# Radius-ratio limits and Madelung crossovers of hard-sphere AB crystals

## 1. Premises

The results below hold for a model crystal defined by four premises.

1. **Ions.** Cations are rigid spheres of radius $r_+$ and charge $+e$, and anions are rigid spheres of radius $r_-$ and charge $-e$. The radius ratio $\rho=r_+/r_-$ lies in the range $0<\rho\le 1$.
2. **Contact.** Spheres may touch but may not overlap. Their charges are spherically symmetric, so by the shell theorem they interact as point charges.
3. **Energy.** The ions are at rest, the pressure is zero, and the energy is the Coulomb energy measured from infinitely separated ions. The preferred structure is the one with the lowest energy per ion pair.
4. **Candidates.** Three cubic structures compete. In each, the cations occupy the points $\mathbf R$ of a Bravais lattice and the anions the points $\mathbf R+\mathbf t$. The edge $a$ of the conventional cube is free to adjust.

Let $z$ be the coordination number, $d$ the shortest cation–anion distance and $s$ the shortest anion–anion distance, both measured between centres. The value of $z$ serves as the label of each structure.

| Structure | Lattice | $\mathbf t$ | $z$ | $d$ | $s$ |
|---|---|---|---|---|---|
| Zincblende | face-centred cubic | $\frac a4(1,1,1)$ | 4 | $\sqrt3\,a/4$ | $a/\sqrt2$ |
| Rocksalt | face-centred cubic | $\frac a2(1,0,0)$ | 6 | $a/2$ | $a/\sqrt2$ |
| CsCl | simple cubic | $\frac a2(1,1,1)$ | 8 | $\sqrt3\,a/2$ | $a$ |

## 2. The limits set by anion–anion contact

Begin with one cation touching $z$ anions, placed at the corners of an equilateral triangle, a regular tetrahedron, a regular octahedron or a cube centred on the cation. Contact means $d=r_++r_-=r_-(1+\rho)$.

> **Predict.** The cation shrinks and the anions follow it inward. What stops them, and which of the four shells is stopped first?

The anions stop when they touch one another. Let $\theta$ be the smallest angle between two bonds. Two neighbouring anions and the cation form an isosceles triangle with legs $d$ and apex angle $\theta$, so

$$s=2d\sin\frac\theta2 .$$

Premise 2 requires $s\ge 2r_-$. With the half-angle identity this becomes

$$d\ge\kappa_z r_-,\qquad \kappa_z=\frac1{\sin(\theta/2)}=\sqrt{\frac{2}{1-\cos\theta}} . \tag{1}$$

Inserting $d=r_-(1+\rho)$ shows that the cation can touch all its anions when

$$\rho\ge\rho_z=\kappa_z-1 . \tag{2}$$

It remains to find $\cos\theta$. In the triangle and the tetrahedron, the $z$ unit bond vectors add to zero and every pair encloses the same angle. Squaring their sum gives $z+z(z-1)\cos\theta=0$, so $\cos\theta=-1/(z-1)$. In the octahedron, neighbouring bonds are perpendicular. In the cube, neighbouring bonds point along $(1,1,1)/\sqrt3$ and $(1,1,-1)/\sqrt3$, whose scalar product is $1/3$.

| $z$ | Shell | $\cos\theta$ | $\kappa_z$ | Limit $\rho_z$ |
|---|---|---|---|---|
| 3 | triangle | $-1/2$ | $2/\sqrt3$ | 0.155 |
| 4 | tetrahedron | $-1/3$ | $\sqrt{3/2}$ | 0.225 |
| 6 | octahedron | $0$ | $\sqrt2$ | 0.414 |
| 8 | cube | $1/3$ | $\sqrt3$ | 0.732 |

The cube has the smallest bond angle and is stopped first. Define the *contact rule* as the prescription to choose the largest $z$ that satisfies (2). Among the three crystals, this rule switches from zincblende to rocksalt at $\rho_6$ and from rocksalt to CsCl at $\rho_8$.

## 3. The distances allowed in the crystal

> **Predict.** Does a structure with $\rho<\rho_z$ violate the premises?

It does not, because premise 2 forbids overlap without demanding that cations touch anions. There are three conditions to meet, one for each kind of pair:

- Cation and anion: $d\ge r_++r_-$.
- Two anions: $s\ge2r_-$. The table of Section 1 gives $2d/s=\sqrt{3/2}$, $\sqrt2$ and $\sqrt3$ for $z=4$, 6 and 8. These are the values of $\kappa_z$, so the whole crystal obeys the same condition (1) as a single shell.
- Two cations: the cation lattice is a translate of the anion lattice, so the condition is $s\ge2r_+$. It follows from the previous one because $r_+\le r_-$.

Together they give

$$d\ge r_-\max(1+\rho,\ \kappa_z). \tag{3}$$

Below its limit the structure still exists, with a gap between each cation and its anions.

## 4. The energy per ion pair

Put a cation at the origin. Let $r_j$ be the distance to ion $j$, with $\sigma_j=+1$ for an anion and $\sigma_j=-1$ for a cation. The potential of the other ions at the origin is

$$\phi_+=-\frac{e}{4\pi\varepsilon_0}\frac{M_z}{d},\qquad M_z=d\,{\sum_j}'\frac{\sigma_j}{r_j},$$

where $\varepsilon_0$ is the vacuum permittivity and the prime omits the origin. This defines the Madelung constant $M_z$, referred to the distance $d$. Both $d$ and every $r_j$ are proportional to $a$, so $M_z$ is independent of the size of the cell.

> **Predict.** A pair contains two ions. Is its energy $e\phi_+$ or $2e\phi_+$?

The inversion $\mathbf r\to\mathbf t-\mathbf r$ preserves distances and exchanges the cation and anion lattices, so the potential at an anion is $\phi_-=-\phi_+$. Summing charge times potential over all ions counts each interaction twice, which calls for a factor $1/2$. The energy per pair is therefore

$$E_z=\tfrac12\,(e\phi_+-e\phi_-)=e\phi_+=-\frac{M_ze^2}{4\pi\varepsilon_0d}. \tag{4}$$

## 5. The three Madelung constants

The sum of $1/r_j$ without signs diverges, so the signed sum needs a convention. Choose a length $b$ proportional to $a$ and write $x_j=r_j/b$. We replace $1/x_j$ by the damped function $\operatorname{erfc}(\eta x_j)/x_j$, carry out the sum, and then let $\eta\to0$. The definition of the complementary error function gives

$$\frac{\operatorname{erfc}(\eta x)}{x}=\frac2{\sqrt\pi}\int_\eta^\infty e^{-x^2u^2}\,du .$$

For $\eta>0$ the sum converges absolutely, so sum and integral may be exchanged. The limit is then

$$M_z=\frac db\,\frac2{\sqrt\pi}\int_0^\infty S_z(u)\,du,\qquad S_z(u)={\sum_j}'\sigma_je^{-x_j^2u^2}. \tag{5}$$

> **Predict.** What is gained by trading $1/x$ for a Gaussian?

A Gaussian factorises over the three Cartesian coordinates, so each triple sum becomes a product of single sums. With $n$ running over all integers, define

$$A=\sum_ne^{-n^2u^2},\qquad B=\sum_n(-1)^ne^{-n^2u^2},\qquad C=\sum_ne^{-(n+1/2)^2u^2}.$$

**Rocksalt.** Take $b=a/2$, so $d/b=1$. Ions occupy all integer points $(l,m,n)$, with $\sigma=-(-1)^{l+m+n}$. The full sum is $-B^3$, and removing the origin's term $-1$ gives

$$S_6=1-B^3 .$$

**CsCl.** Take $b=a$, so $d/b=\sqrt3/2$. Cations occupy the integer points and anions the points shifted by $(\frac12,\frac12,\frac12)$, so

$$S_8=1+C^3-A^3 .$$

**Zincblende.** Take $b=a/2$, so $d/b=\sqrt3/2$. Cations occupy the integer points with even $l+m+n$, which the factor $\frac12[1+(-1)^{l+m+n}]$ selects. Their Gaussians, origin included, add to $\frac12(A^3+B^3)$. The anions are shifted by $(\frac12,\frac12,\frac12)$ and give $\frac12(C^3+D^3)$, where $D=\sum_n(-1)^ne^{-(n+1/2)^2u^2}$. The terms $n$ and $-1-n$ of $D$ cancel, so $D=0$ and

$$S_4=1+\tfrac12C^3-\tfrac12(A^3+B^3)=\tfrac12(S_6+S_8).$$

Inserting this in (5), with the value of $d/b$ for each structure, yields

$$M_4=\frac{\sqrt3}{4}M_6+\frac12M_8 . \tag{6}$$

Two integrals remain. At large $u$ both integrands fall off as Gaussians. For small $u$, Poisson's summation formula turns the sums into reciprocal-space sums over all integers $k$:

$$A=\frac{\sqrt\pi}{u}\sum_ke^{-\pi^2k^2/u^2},\qquad C=\frac{\sqrt\pi}{u}\sum_k(-1)^ke^{-\pi^2k^2/u^2},$$

$$B=\frac{\sqrt\pi}{u}\sum_ke^{-\pi^2(k+1/2)^2/u^2}.$$

In $C^3-A^3$ the terms of zero wave vector cancel. Every remaining term, and every term of $B^3$, vanishes exponentially as $u\to0$. Thus $S_6$ and $S_8$ tend to 1 and both integrals converge. Numerical integration, with the reciprocal forms for $u<2$ and the direct forms for $u>2$, gives $M_6$ and $M_8$, and (6) gives $M_4$.

| Structure | $M_z$ | $M_z/\kappa_z$ |
|---|---|---|
| Zincblende | 1.6381 | 1.3375 |
| Rocksalt | 1.7476 | 1.2357 |
| CsCl | 1.7627 | 1.0177 |

The constant $M_z$ rises with $z$, while the quotient $M_z/\kappa_z$ falls.

## 6. The lowest energy of each structure

> **Predict.** Hold $r_-$ fixed and shrink the cation through the limit $\rho_z$. Does the energy jump, keep falling, or level off?

Since $M_z>0$, the energy (4) falls as $d$ decreases, and each crystal contracts until (3) is an equality. With $E_0=e^2/(4\pi\varepsilon_0r_-)$,

$$E_z=-E_0f_z(\rho),\qquad f_z(\rho)=\begin{cases}M_z/\kappa_z, & \rho\le\rho_z,\\[2pt] M_z/(1+\rho), & \rho\ge\rho_z.\end{cases} \tag{7}$$

The two branches agree at $\rho_z$, so the energy is continuous and levels off. Below the limit the touching anions fix the cell, and a smaller cation brings no further gain. For given ions, the preferred structure has the largest $f_z$.

## 7. The crossovers

Compare two structures with coordination numbers $z<w$, so that $\rho_z<\rho_w$.

> **Predict.** Are their energies equal above, at or below the limit $\rho_w$?

Equation (7) gives their ratio in three ranges:

$$\frac{f_w}{f_z}=\begin{cases}\dfrac{M_w/\kappa_w}{M_z/\kappa_z}, & \rho\le\rho_z,\\[10pt] \dfrac{M_w}{M_z}\,\dfrac{1+\rho}{\kappa_w}, & \rho_z\le\rho\le\rho_w,\\[10pt] \dfrac{M_w}{M_z}, & \rho\ge\rho_w.\end{cases}$$

By the table of Section 5, the first value is less than 1 and the last is greater than 1. Between them the ratio rises linearly, so it passes through 1 once, below $\rho_w$. Setting the middle expression equal to 1 gives the crossover

$$\boxed{\ \rho^*_{zw}=\kappa_w\frac{M_z}{M_w}-1\ } \tag{8}$$

For neighbouring coordination numbers the results are:

| Pair | Formula | Crossover | Contact limit $\rho_w$ |
|---|---|---|---|
| Zincblende/rocksalt | $\sqrt2\,M_4/M_6-1$ | 0.326 | 0.414 |
| Rocksalt/CsCl | $\sqrt3\,M_6/M_8-1$ | 0.717 | 0.732 |

These two comparisons settle the contest among all three structures, because $\rho^*_{46}<\rho^*_{68}$:

- For $\rho<\rho^*_{46}$ we have $f_4>f_6>f_8$, and **zincblende** is preferred.
- For $\rho^*_{46}<\rho<\rho^*_{68}$, $f_6$ exceeds both others, and **rocksalt** is preferred.
- For $\rho^*_{68}<\rho\le1$ we have $f_8>f_6>f_4$, and **CsCl** is preferred.

The zincblende/CsCl crossover, at $\rho^*_{48}$ = 0.610, lies inside the rocksalt range and changes nothing in this sequence.

A kink at the contact limit $\rho_z$ ends the plateau of each curve $f_z(\rho)$, the binding energy (7) in units of $E_0$ at fixed $r_-$. The highest curve marks the preferred structure: the rocksalt plateau crosses the falling zincblende curve at $\rho^*_{46}$ = 0.326, and the CsCl plateau crosses the falling rocksalt curve at $\rho^*_{68}$ = 0.717. Both crossings lie to the left of the plateau's kink, so the higher coordination takes over before its cations touch their anions.

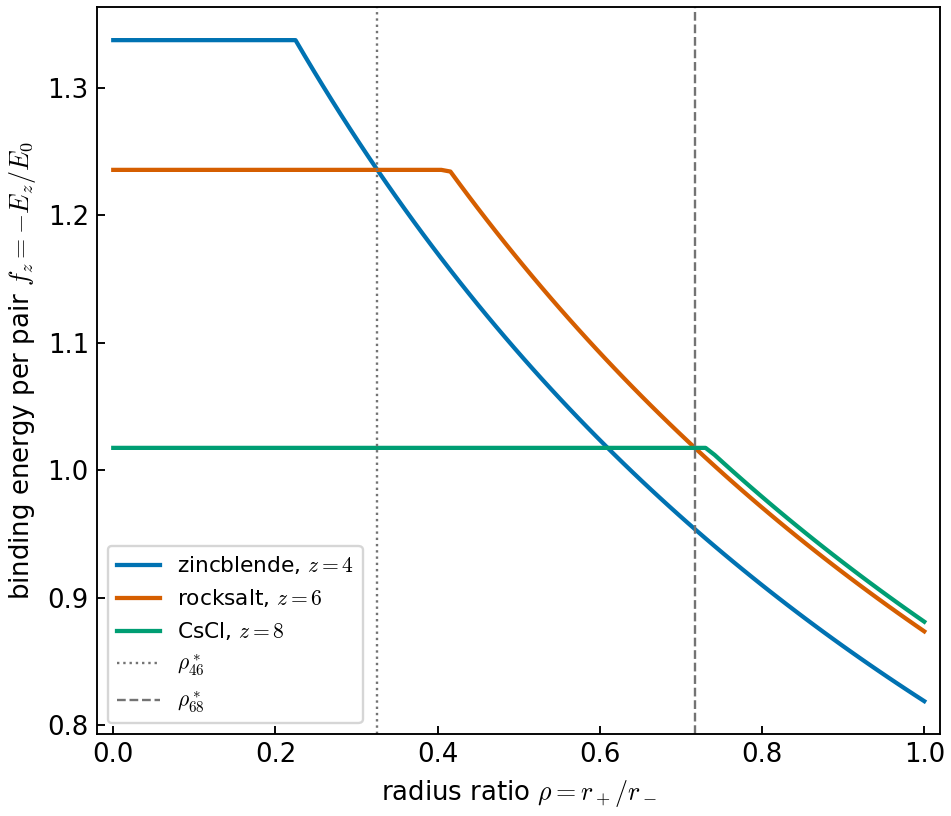

> **Predict.** Why does the first crossover lie farther below its contact limit than the second?

Subtracting (8) from $\rho_w=\kappa_w-1$ gives

$$\rho_w-\rho^*_{zw}=\kappa_w\left(1-\frac{M_z}{M_w}\right),$$

which is 0.089 for the first pair and 0.015 for the second. In the middle range the distances are $d_w=\kappa_wr_-$ and $d_z=r_++r_-$, so by (4) the higher coordination is preferred as long as

$$\frac{d_w}{d_z}-1<\frac{M_w}{M_z}-1 . \tag{9}$$

The Madelung advantage on the right is 6.69 % for rocksalt over zincblende, but 0.86 % for CsCl over rocksalt. Rocksalt can therefore afford the larger relative gap around its cation.

## 8. Illustration: a model of LiI near the lower rocksalt limit

Represent Li⁺ and I⁻ by hard spheres with the assumed radii $r_+$ = 0.8 Å and $r_-$ = 2.2 Å. The results of this section belong to that model. The radius ratio is $\rho$ = 0.364 and the energy scale is $E_0$ = 6.545 eV.

> **Predict.** Which structure does the contact rule choose, and which has the lowest energy?

The ratio lies between $\rho_4$ = 0.225 and $\rho_6$ = 0.414, so the contact rule chooses zincblende. It also lies between $\rho^*_{46}$ = 0.326 and $\rho^*_{68}$ = 0.717, so rocksalt has the lowest energy. Equations (3) and (7) give the distances and energies:

| Structure | Spheres in contact | $d$ (Å) | $E_z$ (eV per pair) |
|---|---|---|---|
| Zincblende | cation and anion | 3.000 | -7.862 |
| Rocksalt | anion and anion | 3.111 | -8.088 |
| CsCl | anion and anion | 3.811 | -6.661 |

In rocksalt the touching anions leave a gap of 0.111 Å between the cation and each of its six neighbours. This makes $d$ longer than in zincblende by 3.71 %, less than the Madelung advantage of 6.69 %. Condition (9) is met, and rocksalt lies lower by 0.226 eV per pair.

At this anion radius, the rocksalt model loses cation–anion contact when $r_+$ falls below $\rho_6r_-$ = 0.911 Å, and it remains the preferred structure down to $r_+=\rho^*_{46}r_-$ = 0.716 Å.